Inferring the coupling correlation time of an Fe²⁺/Fe³⁺ pair

1. The problem

An electron passes from Fe²⁺ to Fe³⁺ in water, with the two ions held at a fixed distance. The electronic coupling H runs through the water between the ions, so it fluctuates as the water moves. The task is to find how fast it fluctuates, from rates and coupling averages.

The data below are made for this exercise and rounded as the output of a simulation would be. The temperature is 300 K and carries no error. Each ± is one standard error, and the four errors are taken as independent.

  Mean coupling H̄ = ⟨H⟩:                5.0 ± 0.1 meV
  Root-mean-square coupling Hr = √⟨H²⟩:   7.0 ± 0.1 meV
  Rate k0 with H held at Hr:              2.0 × 10⁷ ± 10⁶ s⁻¹
  Ratio q = k/k0, k with H fluctuating:   1.050 ± 0.005

Wanted: the standard deviation s of the coupling, the reorganisation energy λ, and the correlation time τc of the coupling, each with its error.

2. Model and conventions

Write θ = k_B T. Let X be the vertical energy gap, product state minus reactant state, sampled in the reactant state. The premises are:

  (a) H is real and weak enough for the golden rule.
  (b) X is classical and Gaussian, with mean λ + ΔG and variance 2λθ, and stays fixed during the time integral below.
  (c) H fluctuates independently of X, with
      C(t) = ⟨H(t)H(0)⟩ = H̄² + s² exp(−t²/2τc²).

Setting t = 0 in (c) gives ⟨H²⟩ = H̄² + s². Define R = H̄²/⟨H²⟩, so that 1 − R = s²/⟨H²⟩.

Self-exchange turns the pair into itself with the two ions' roles swapped, so ΔG = 0. We keep ΔG in the derivation and drop it when we use the data.

3. From the golden rule to the correction

The rate is a time integral over all t:

  k = (1/ħ²) ∫ C(t) ⟨exp(−iXt/ħ)⟩ dt

For a Gaussian X the average is

  ⟨exp(−iXt/ħ)⟩ = exp[−i(λ + ΔG)t/ħ − λθt²/ħ²]

If C(t) is replaced by the constant ⟨H²⟩, the integral gives the Marcus rate

  k0 = (⟨H²⟩/ħ) √(π/λθ) exp[−(λ + ΔG)²/4λθ]

This is also the limit τc → ∞. A slowly fluctuating coupling therefore enters through its mean square, not through the square of its mean.

For finite τc, expand the decaying part of C(t) to first order in 1/τc²:

  C(t) ≈ ⟨H²⟩ [1 − (1 − R) t²/2τc²]

We now need the mean of t², weighted by the oscillating Gaussian of the k0 integral. Differentiating that integral twice with respect to λ + ΔG gives

  ⟨t²⟩ = ħ²/(2λθ) − ħ²(λ + ΔG)²/(4λ²θ²)

The weight oscillates, so this "mean square" can be negative. Inserting it gives the non-Condon correction:

  k = k0 {1 + 2(ħ/τc)² (1 − R) [(λ + ΔG)² − 2λθ]/(4λθ)²}

The correction vanishes for a constant coupling, R = 1. It raises the rate when |λ + ΔG| exceeds √(2λθ), the standard deviation of the gap, and lowers it when |λ + ΔG| is smaller.

For ΔG = 0 it becomes

  q − 1 = (ħ/τc)² (1 − R)(1 − 2θ/λ)/(8θ²)      (self-exchange)

4. Why self-exchange is the clean case

The reverse of a step with free energy ΔG has free energy −ΔG. The two Marcus rates have the ratio exp(−ΔG/θ), as detailed balance demands. If both directions share the same λ and C(t), their correction terms differ by

  (1 − R) ħ² ΔG/(2τc²λθ²)

This is nonzero for ΔG ≠ 0 when R < 1, so the corrected rates then violate detailed balance at this order. The cause is premise (c), which treats the coupling as a classical process. At ΔG = 0 the two directions have equal rates and the conflict disappears.

5. Inversion

Step 1: the coupling.

  s = √(Hr² − H̄²) = 4.90 meV
  R = H̄²/Hr² = 0.510

Step 2: the reorganisation energy. With ΔG = 0, squaring the Marcus rate and rearranging gives

  (λ/2θ) exp(λ/2θ) = πHr⁴/(2ħ²θ²k0²)

The Lambert function W is defined by W(z) exp W(z) = z. On its real branch for positive z,

  λ = 2θ W[πHr⁴/(2ħ²θ²k0²)] = 1.09 eV

Step 3: the correlation time. Here λ exceeds 2θ, so the first-order formula requires q > 1, as the data have it. Solving the self-exchange formula for τc gives

  τc = (ħ/θ) √[(1 − R)(1 − 2θ/λ)/(8(q − 1))] = 27.5 fs

Four data have fixed four parameters (H̄, s, λ, τc). No datum is left over to test the model.

6. How the errors carry through

Coupling. Differentiating s² = Hr² − H̄² and R = H̄²/Hr² gives

  σ(s) = √[(Hr σ(Hr))² + (H̄ σ(H̄))²]/s = 0.18 meV
  σ(R) = 2R √[(σ(H̄)/H̄)² + (σ(Hr)/Hr)²] = 0.025

Reorganisation energy. Take the logarithm of the Marcus rate at ΔG = 0 and differentiate:

  m dλ/λ = 2 dHr/Hr − dk0/k0,   with m = 1/2 + λ/4θ = 11.1

The exponential works in our favour. A relative error in k0 reaches λ divided by m. The result is σ(λ) = 0.0057 eV.

Correlation time. Take the logarithm of the formula for τc and differentiate:

  dτc/τc = −dR/[2(1 − R)] + g dλ/λ − dq/[2(q − 1)],   with g = θ/(λ − 2θ)

R and λ both depend on Hr, so their errors are correlated. We therefore go back to the four independent data before adding squares:

  Datum   Relative change of τc                         Contribution
  H̄      −[R/(1 − R)] dH̄/H̄                          2.1 %
  Hr      [R/(1 − R) + 2g/m] dHr/Hr                     1.5 %
  k0      −(g/m) dk0/k0                                 0.011 %
  q       −dq/[2(q − 1)]                                5.0 %

The contributions are listed as magnitudes. The root of the sum of their squares is 5.6 %, so

  τc = 27.5 ± 1.5 fs

The ratio q contributes most. Its own relative error is 0.48 %, but τc depends on the small difference q − 1, whose relative error is 10 %. The square root then halves that figure.

The linear formula hides a slight asymmetry. Raising q by one standard error gives τc = 26.2 fs, and lowering it by the same amount gives 29.0 fs.

7. What the ratio really measures

To first order in 1/τc², R and τc enter q only as (1 − R)/τc². A pair with larger s and longer τc can therefore give the same q at the same λ and T. The combination has a direct meaning. Differentiating C(t) twice at t = 0 gives the mean-square rate of change of the coupling:

  ⟨(dH/dt)²⟩ = −C″(0) = s²/τc²

Dividing by ⟨H²⟩ and taking the root defines

  Ω = √(1 − R)/τc = 25.4 ps⁻¹

Its relative error is 5.0 %, smaller than that of τc, because the error in R drops out. The ratio H̄/Hr is needed to turn Ω into τc.

8. Checking the expansion

The time integral can also be done without expanding C(t). The product of two Gaussians in t is again a Gaussian, so the fluctuating part of the coupling acts as if the gap variance were 2λθ + (ħ/τc)². With x = (ħ/τc)²/(2λθ) and ΔG = 0,

  q = R + (1 − R) (1 + x)^(−1/2) exp[(λ/4θ) x/(1 + x)]

Expanding to first order in x returns the self-exchange formula. The expansion needs two small quantities: x, and the exponent's leading term

  (λ/4θ) x = (ħ/τc)²/(8θ²)

At the inferred parameters these are 0.010 and 0.11. The second is the stricter condition here, because λ exceeds 4θ. It compares ħ/τc with the thermal energy, not with the width of the gap distribution.

Solving the full expression for τc with the same data gives 28.0 fs. The expansion thus shifts τc by 2.0 % of its first-order value, less than half the standard error found above.

The first-order formula is compared with the full expression in a plot of q against τc, with T = 300 K, R = 0.510 and λ = 1.09 eV held fixed. The two curves nearly coincide where they cross the ratio from the data, but at shorter τc the first-order formula falls increasingly below the full expression.

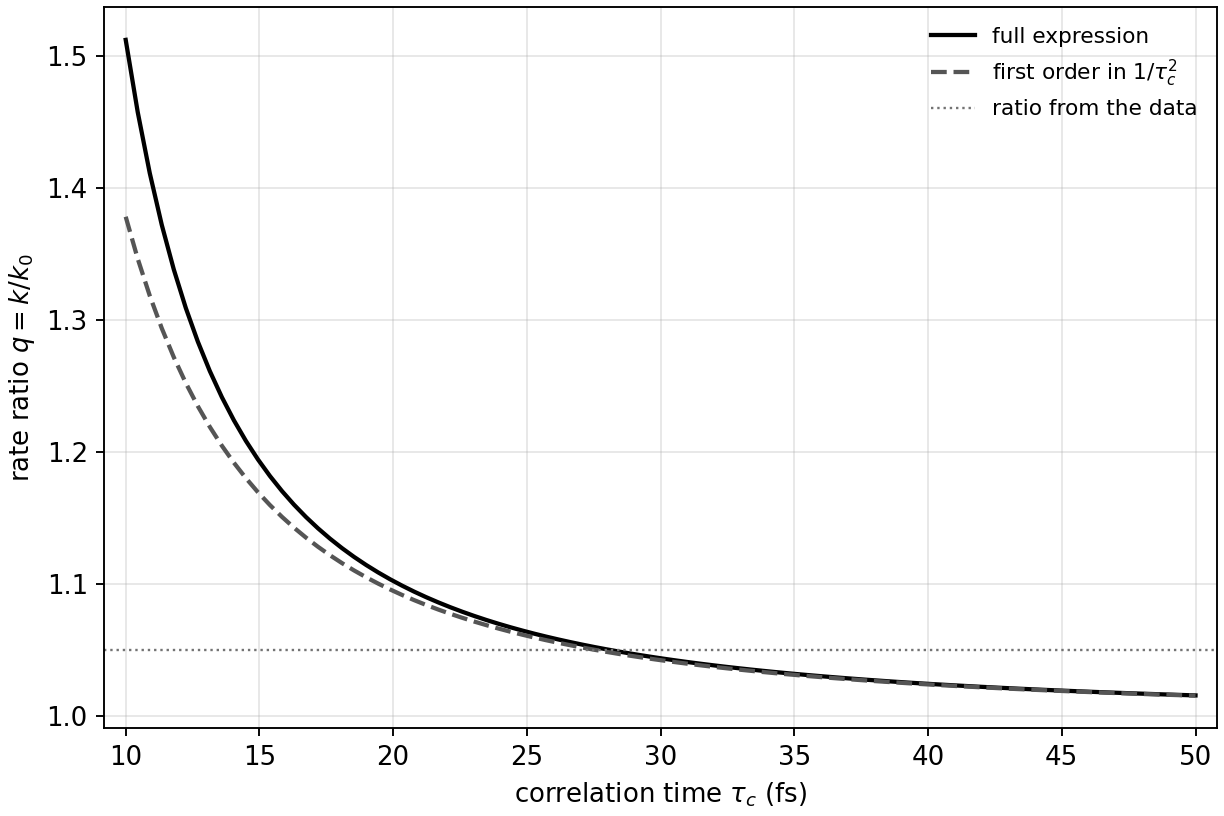

9. A trap to avoid

Check which coupling was held fixed in the reference rate. If it was H̄ instead of Hr, the reference is Rk0 and the reported ratio is q/R, here 2.06. Put into the self-exchange formula as if it were q, that number would give τc = 5.98 fs. Multiply such a ratio by R first.

10. Result

  s  = 4.90 ± 0.18 meV
  R  = 0.510 ± 0.025
  λ  = 1.09 ± 0.0057 eV
  τc = 27.5 ± 1.5 fs (first order in 1/τc²)
  τc = 28.0 fs (same data, no expansion)

These values hold under premises (a) to (c) with ΔG = 0.